\section*{Even--odd free energy of a superconducting island: solution key}

\subsection*{Problem}

A Pb nanocrystal on InAs is modelled as a cubic BCS island of edge $L=20$~nm and volume $V=L^3$. The substrate is a reservoir that fixes the temperature $T$ and the chemical potential $\mu$. In the model it leaves the spectrum of the island unchanged, and there is no charging energy. The island has an assumed zero-temperature gap $\Delta=1.3$~meV and an assumed normal-state density of states $N(0)=20\ \mathrm{eV^{-1}\,nm^{-3}}$ \emph{per spin}, constant in energy. The numerical results are therefore those of the model.

Write $\beta=1/k_BT$ and $f(E)=1/(e^{\beta E}+1)$. Each orbital level $j$, at energy $\xi_j$ measured from $\mu$, carries two quasiparticle states $\sigma=\uparrow,\downarrow$ of energy $E_j=(\xi_j^2+\Delta^2)^{1/2}$. The level spacing is $d=1/[N(0)V]=0.00625$~meV. On the premise $d\ll k_BT$ and $d\ll\Delta$, sums over states become integrals:
\begin{equation}
\sum_{j\sigma}\;\longrightarrow\;4N(0)V\int_0^\infty d\xi ,
\label{eq:sum}
\end{equation}
with one factor 2 for spin and one for the sign of $\xi$. The gap is taken to be the same for both parities of the electron number $N$, and it is held at $\Delta$ unless stated otherwise.

Let $Z_{\rm even}$ and $Z_{\rm odd}$ be the parts of the grand partition function with even and odd $N$, at the same $\mu$, and define
\begin{equation}
\delta F=F_{\rm odd}-F_{\rm even}=-k_BT\ln\frac{Z_{\rm odd}}{Z_{\rm even}} .
\label{eq:def}
\end{equation}

(a) Find the temperature $T^*$ at which the low-temperature form of $\delta F$ extrapolates to zero.

(b) Find $\delta F$ at 1~K, 2~K and 4~K.

\medskip
\noindent\textbf{Data.} The gap $\Delta_T$ at temperature $T$ obeys the BCS equation of the ensemble without parity restriction,
\begin{equation}
\operatorname{arsinh}\frac{E_c}{\Delta}=\int_0^{E_c}\frac{\tanh(\beta E_T/2)}{E_T}\,d\xi ,
\qquad E_T=(\xi^2+\Delta_T^2)^{1/2},
\label{eq:gap}
\end{equation}
where $E_c$ is the cutoff of the pairing interaction. For $E_c\gg\Delta$ it gives
\begin{equation}
k_BT_c=\frac{e^{\gamma}}{\pi}\,\Delta ,
\qquad
\ln\frac{\Delta}{\Delta_T}=2\int_0^\infty\frac{f(E_T)}{E_T}\,d\xi ,
\label{eq:bcs}
\end{equation}
with $\gamma$ Euler's constant, so that $T_c=8.55$~K. Solving \eqref{eq:gap} with $E_c=k_B\Theta_D$ and the compiled Debye temperature of Pb, $\Theta_D=105$~K (Wikipedia), lowers $T_c$ by 0.51\,\%. The limiting forms \eqref{eq:bcs} are used below.

\subsection*{1. A wrong attempt}

\textbf{This attempt is wrong, and so are both of its answers.}

\begin{quote}
At low temperature the even island is in its ground state, while the odd island holds one quasiparticle. That quasiparticle costs the energy $\Delta$ and has an effective number $N_{\rm eff}=\sum_{j\sigma}e^{-\beta(E_j-\Delta)}$ of states at its disposal. Hence
\begin{equation}
\delta F=\Delta-k_BT\ln N_{\rm eff} ,
\tag{W1}\label{eq:W1}
\end{equation}
which vanishes at
\begin{equation}
T^*=\frac{\Delta}{k_B\ln N_{\rm eff}} .
\tag{W2}\label{eq:W2}
\end{equation}
The even--odd difference is caused by pairing, so it disappears when pairing does:
\begin{equation}
T^*=T_c .
\tag{W3}\label{eq:W3}
\end{equation}
There is then no need to count states. Treating $N_{\rm eff}$ as a constant $N_W$, we obtain from \eqref{eq:bcs} that $\ln N_W=\pi e^{-\gamma}=1.764$, or $N_W=5.84$, and
\begin{equation}
\delta F_W=\Delta\left(1-\frac{T}{T_c}\right).
\tag{W4}\label{eq:W4}
\end{equation}
Wrong answers: (a) $T^*=8.55$~K; (b) $\delta F=1.15$, $0.996$ and $0.692$~meV.
\end{quote}

\subsection*{2. The symptom}

\textbf{The volume has dropped out.} By \eqref{eq:sum}, $N_{\rm eff}$ is proportional to $V$, yet the attempt assigns the same value $5.84$ to every island. A rough count shows that this value is too small. The number of states with $\Delta\le E\le\Delta+k_BT$ is
\begin{equation}
M=4N(0)V\left[2\Delta k_BT+(k_BT)^2\right]^{1/2},
\end{equation}
which is $308$ at 1~K. Each of these states contributes at least $1/e$ to $N_{\rm eff}$, so $N_{\rm eff}\ge M/e=113$ at that temperature.

\textbf{The implied parity violates a bound.} From \eqref{eq:def}, the mean parity in the unrestricted ensemble is
\begin{equation}
\left\langle(-1)^N\right\rangle
=\frac{Z_{\rm even}-Z_{\rm odd}}{Z_{\rm even}+Z_{\rm odd}}
=\tanh\frac{\beta\,\delta F}{2}.
\label{eq:parity}
\end{equation}
At 4~K, \eqref{eq:W4} makes this $0.763$. But the quasiparticle states are filled independently, each with probability $f<1/2$, and each filled state reverses the parity. Since $0<1-2f\le e^{-2f}$,
\begin{equation}
\left\langle(-1)^N\right\rangle=\prod_{j\sigma}\left[1-2f(E_j)\right]\le e^{-2\bar n},
\qquad
\bar n=4N(0)V\int_0^\infty f(E)\,d\xi .
\label{eq:bound}
\end{equation}
At 4~K the mean number of quasiparticles is $\bar n=13.3$, so the mean parity cannot exceed $2.8 \times 10^{-12}$. A smaller gap would raise $\bar n$ and tighten the bound. The attempt thus predicts a strong preference for even $N$ at a temperature, below $T_c/2$, at which the two parities are almost equally probable.

\subsection*{3. The faulty line}

The fault is \eqref{eq:W3}. Lines \eqref{eq:W1} and \eqref{eq:W2} stand, under the conditions derived in Section 4 and with $N_{\rm eff}$ in \eqref{eq:W2} evaluated at $T^*$.

The argument for \eqref{eq:W3} supposes that $\delta F$ must vanish through the closing of the gap. Line \eqref{eq:W1} has a second term, however, and that term can cancel $\Delta$ while the gap is open. The two temperatures answer different conditions:
\begin{equation}
T_c:\quad \Delta_T\to0 ,
\qquad\qquad
T^*:\quad N_{\rm eff}\,e^{-\beta\Delta}=1 .
\end{equation}
The first comes from \eqref{eq:gap}, which does not contain $V$. In the second, $N_{\rm eff}e^{-\beta\Delta}=\sum_{j\sigma}e^{-\beta E_j}$, and this tends to $\bar n$ for $k_BT\ll\Delta$. So $T^*$ is the temperature at which the \emph{whole island} holds about one thermal quasiparticle, and a larger island reaches that point at a lower temperature.

\subsection*{4. The mended derivation}

\textbf{Projection.} With the fugacity $z=e^{\beta\mu}$ and the canonical partition functions $Z_N$, the grand partition function is $\Xi(z)=\sum_N z^NZ_N$. The factor $[1\pm(-1)^N]/2$ selects even or odd $N$, so
\begin{equation}
Z_{\rm even/odd}=\tfrac12\left[\Xi(z)\pm\Xi(-z)\right],
\qquad
\Xi(-z)=\operatorname{Tr}\left[(-1)^N e^{-\beta(H-\mu N)}\right].
\label{eq:proj}
\end{equation}
The BCS mean-field Hamiltonian changes $N$ in steps of two. It therefore commutes with $(-1)^N$, and the trace form of $\Xi(-z)$ applies to it, with the same $\xi_j$ and $\Delta$ as in $\Xi(z)$.

\textbf{The two traces.} Apart from a constant that cancels in \eqref{eq:def}, $H-\mu N$ is a sum over levels of the commuting terms
\begin{equation}
h_j=\xi_j\,(n_{j\uparrow}+n_{j\downarrow})
-\Delta\left(c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}+c_{j\downarrow}c_{j\uparrow}\right),
\end{equation}
where $c^\dagger_{j\sigma}$ creates an electron and $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$. The two singly occupied states are odd and have energy $\xi_j$. The empty and doubly occupied states are even; they have diagonal energies $0$ and $2\xi_j$ and are coupled by $-\Delta$, which gives the eigenvalues $\xi_j\pm E_j$. Measured from the lowest of the four, the energies are $0,E_j,E_j,2E_j$, with parities $+,-,-,+$. Each level thus contributes $(1\pm e^{-\beta E_j})^2$, and
\begin{equation}
\Xi(\pm z)=C\prod_{j\sigma}\left(1\pm e^{-\beta E_j}\right),
\end{equation}
with a common ground-state factor $C$. Inserting this in \eqref{eq:proj} gives
\begin{equation}
\frac{Z_{\rm odd}}{Z_{\rm even}}=\frac{1-r}{1+r},
\qquad
r=\frac{\Xi(-z)}{\Xi(z)}=\prod_{j\sigma}\tanh\frac{\beta E_j}{2}.
\label{eq:ratio}
\end{equation}
The product runs over both spins. Since $\tanh(\beta E/2)=1-2f(E)$, $r$ is the mean parity of \eqref{eq:bound}.

\textbf{Evaluation.} Put $r=e^{-2y}$. The identity $\tanh(\beta E/2)=\exp[-2\operatorname{artanh}e^{-\beta E}]$ gives $y=\sum_{j\sigma}\operatorname{artanh}e^{-\beta E_j}$, and the ratio in \eqref{eq:ratio} becomes $\tanh y$. Therefore
\begin{equation}
\delta F=k_BT\ln\coth y=2k_BT\operatorname{artanh}e^{-2y}.
\label{eq:full}
\end{equation}
Define $x=\beta\Delta$ and $g=N(0)V\Delta=\Delta/d$. Expand $\operatorname{artanh}w=\sum_{m\ \rm odd}w^m/m$ and substitute $\xi=\Delta\sinh u$, so that $\int_0^\infty e^{-m\beta E}d\xi=\Delta K_1(mx)$, with $K_1$ the modified Bessel function of the second kind. Then \eqref{eq:sum} gives
\begin{equation}
y=4g\sum_{m=1,3,5,\dots}\frac{K_1(mx)}{m}.
\label{eq:y}
\end{equation}

\textbf{Low temperature.} For $k_BT\ll\Delta$ the term $m=1$ dominates, and $K_1(x)=(\pi/2x)^{1/2}e^{-x}[1+3/(8x)+\dots]$. To leading order,
\begin{equation}
y\simeq N_{\rm eff}\,e^{-\beta\Delta},
\qquad
N_{\rm eff}=2g\left(\frac{2\pi}{x}\right)^{1/2}=2N(0)V\,(2\pi\Delta k_BT)^{1/2}.
\label{eq:Neff}
\end{equation}
This form of $N_{\rm eff}$ is used from here on. At 1~K it equals $268$, in keeping with the count of Section 2. If in addition $y\ll1$, then $\tanh y\simeq y$, and \eqref{eq:full} reduces to
\begin{equation}
\delta F_{\rm low}=\Delta-k_BT\ln N_{\rm eff}.
\label{eq:low}
\end{equation}
This is \eqref{eq:W1}, now with its two conditions: $k_BT\ll\Delta$ and $N_{\rm eff}e^{-\beta\Delta}\ll1$.

\textbf{The crossover.} Expression \eqref{eq:low} extrapolates to zero where $x^*=\Delta/k_BT^*$ satisfies $e^{x^*}=2g(2\pi/x^*)^{1/2}$. Squaring and rearranging gives $2x^*e^{2x^*}=16\pi g^2$. With $W$ the principal branch of the Lambert function, defined by $W(a)e^{W(a)}=a$,
\begin{equation}
T^*=\frac{\Delta}{k_B\ln N_{\rm eff}(T^*)}=\frac{2\Delta}{k_B\,W(16\pi g^2)}.
\label{eq:Tstar}
\end{equation}
The full difference \eqref{eq:full} is positive for every finite $y$ and passes smoothly through $T^*$, where $y$ is close to 1. For $y\gg1$ it falls as $2k_BT\,e^{-2y}$. Hence $T^*$ marks a crossover, at which $\delta F$ is small but not zero.

\subsection*{5. The size of the error}

\textbf{Part (a).} The model island has $g=208$. Equation \eqref{eq:Tstar} gives $x^*=6.05$, $N_{\rm eff}(T^*)=424$ and
\begin{equation}
T^*=2.49\ \mathrm{K},
\qquad\text{against}\qquad
T_c=8.55\ \mathrm{K}.
\end{equation}
The attempt is too high by $6.06$~K, a factor of $3.43$. At $T^*$ the mean quasiparticle number from \eqref{eq:bound} is $\bar n=1.06$, while \eqref{eq:bcs} gives $\Delta_T/\Delta=0.9976$. The even--odd difference fades with the gap within one per cent of its zero-temperature value.

For a general volume the error factor is
\begin{equation}
\frac{T_c}{T^*}=\frac{e^{\gamma}}{2\pi}\,W(16\pi g^2).
\end{equation}
It increases with $g$ and equals 1 at $g=1.55$, where the level spacing is comparable to the gap. Under the premise $d\ll\Delta$, therefore, $T^*$ lies below $T_c$. For an edge of 100~nm, $T^*$ drops to $1.42$~K while $T_c$ is unchanged, and the factor grows to $6.01$.

\textbf{Part (b).} The table compares the result of \eqref{eq:full} and \eqref{eq:y} with the low-temperature form \eqref{eq:low} and with the wrong line \eqref{eq:W4}, for $L=20$~nm. The low-temperature form is omitted in the last row, where $y\gg1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $y$ & $\delta F$ (meV) & $\delta F_{\rm low}$ (meV) & $\delta F_W$ (meV, wrong)\\
\hline
$1$ & $7.72 \times 10^{-5}$ & $0.816$ & $0.818$ & $1.15$\\
$2$ & $0.211$ & $0.271$ & $0.276$ & $0.996$\\
$T^*=2.49$ & $1.06$ & $0.0519$ & $0$ & $0.921$\\
$4$ & $13.5$ & $1.3 \times 10^{-12}$ & -- & $0.692$\\
\hline
\end{tabular}
\end{center}

The attempt overestimates $\delta F$ by a factor of $1.41$ at 1~K and $3.68$ at 2~K. At 4~K it is too large by more than ten orders of magnitude. Replacing $\Delta$ by $\Delta_T$, which is $0.968\,\Delta$ at 4~K, lowers every $E_j$, raises $y$ and lowers $\delta F$, so it widens the discrepancy.

How does the even--odd difference fade as the island warms? The plot shows the three expressions against $T$ for $L=20$~nm, with the gap held at $\Delta=1.3$~meV: the full result \eqref{eq:full} follows the low-temperature form \eqref{eq:low} until close to $T^*=2.49$~K, where that form crosses zero, and then bends into a small positive tail. The wrong line \eqref{eq:W4} falls far too slowly, since it is aimed at $T_c=8.55$~K, beyond the range shown.

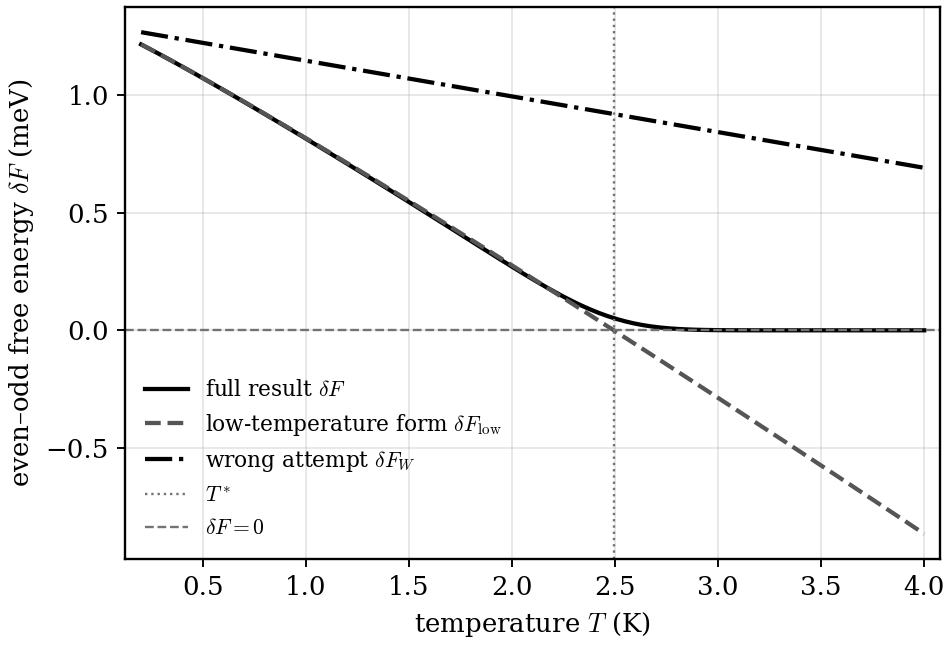

The attempt also treated $N_{\rm eff}$ as a constant, and the effect of that step can be separated from the effect of \eqref{eq:W3}. Since $\ln N_{\rm eff}(T)=\Delta/k_BT^*+\tfrac12\ln(T/T^*)$,
\begin{equation}
\delta F_W-\delta F_{\rm low}
=k_BT\ln\frac{N_{\rm eff}}{N_W}
=\Delta\left(\frac{T}{T^*}-\frac{T}{T_c}\right)-\frac{k_BT}{2}\ln\frac{T^*}{T}.
\end{equation}
The first term on the right comes from putting $T_c$ in place of $T^*$, and it is $0.739$~meV at 2~K. The second comes from holding $N_{\rm eff}$ constant, and its magnitude there is $0.0190$~meV. For $T<T^*$ that magnitude is greatest at $T=T^*/e$, where it is $k_BT^*/2e=0.0395$~meV. The error at 2~K is thus dominated by \eqref{eq:W3}.

\medskip
\noindent\textbf{Correct answers for the model island.} (a) $T^*=2.49$~K. (b) $\delta F=0.816$~meV at 1~K, $0.271$~meV at 2~K and $1.3 \times 10^{-12}$~meV at 4~K.